Exchanging two fermions brings a minus sign, and many expect that sign to make a quantity smaller. Test this on a single momentum mode of the free Dirac field in imaginary time, with mass $m$, momentum $p$ and $\hbar=c=1$. The field components $\psi_i$ and their partners $\bar\psi_j$ anticommute, and the propagator is the average $G_{ij}=\langle\psi_i\bar\psi_j\rangle$. Here $i,j$ label spinor components in a chiral representation. For four fields, Wick's theorem gives

$$\langle\psi_1\bar\psi_1\psi_3\bar\psi_3\rangle=G_{11}G_{33}-G_{13}G_{31}.$$

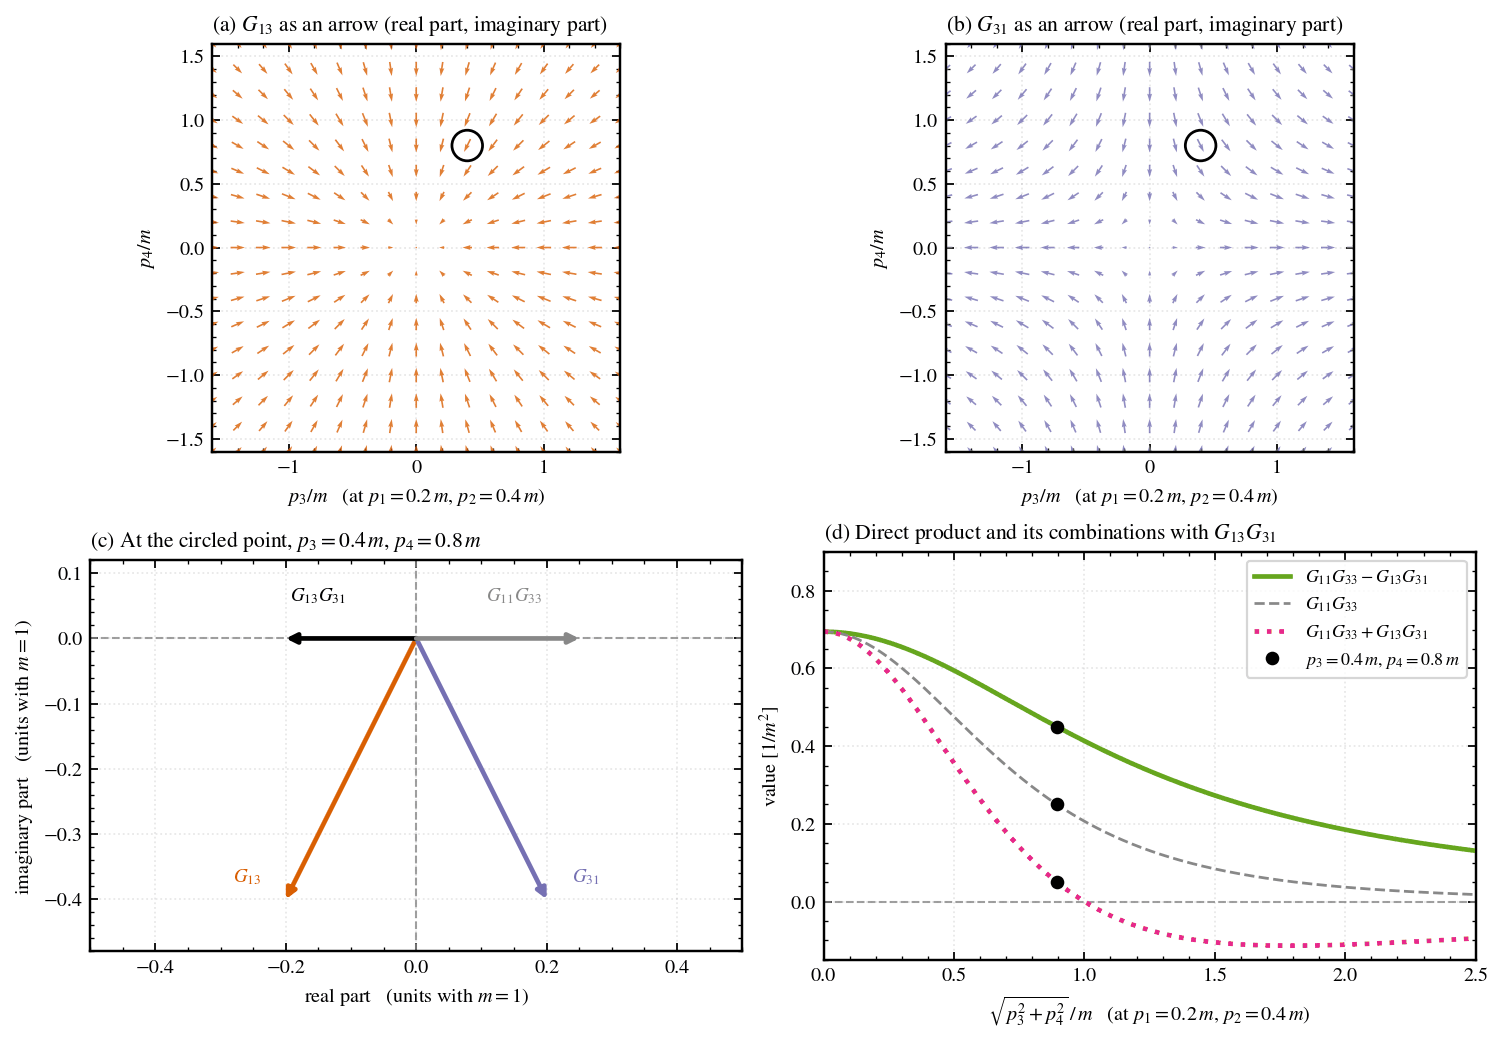

**1. Compare the circled arrows in (a) and (b), enlarged in (c). What does their symmetry say about the product $G_{13}G_{31}$?**

They are mirror images in the vertical axis: equal imaginary parts, opposite real parts. Their angles, measured from the positive real axis, therefore add up to $180^\circ$, apart from full turns. Multiplying complex numbers adds their angles, so the product points along the negative real axis, as the black arrow does. The same mirror symmetry holds all over the two maps, so the product is negative wherever the arrows have any length.

**2. Does the exchange sign lower the four-field average?**

It raises it. Subtracting a negative number adds its size. Read the lengths of the black and grey arrows in (c): their sum is the height of the top dot in (d), and their difference is the height of the bottom one. The top dot, on the fermionic curve, is nine times as high as the bottom dot, where the sign has been changed to plus for comparison.

**3. Then what has become of the Pauli principle?**

It concerns a repeated component. Replace index 3 by 1 everywhere: the direct and exchange products both become $G_{11}^2$, and the minus sign cancels them exactly. For two different components no such cancellation is required. The minus sign guarantees a zero when components coincide; it doesn't guarantee a reduction otherwise.

**4. Find where the dotted curve in (d) crosses zero. Would the crossing move if $p_1$ and $p_2$ were changed?**

No. At the crossing, the direct and exchange products have equal size. With $r=\sqrt{p_3^2+p_4^2}$, the elements are

$$G_{11}=G_{33}=\frac{m}{p^2+m^2},\qquad |G_{13}|=|G_{31}|=\frac{r}{p^2+m^2}.$$

The components $p_1$ and $p_2$ enter only through the common denominator, which cancels in the ratio:

$$\frac{G_{13}G_{31}}{G_{11}G_{33}}=-\frac{r^2}{m^2}.$$

Changing them rescales all three curves at each $r$ by a common factor, but leaves the crossing fixed. The ratio of the green curve to the grey one, $1+r^2/m^2$, is fixed too. Check it at $r=2m$, where it should be 5: the exchange term, far from being a small correction, supplies four fifths of the average there.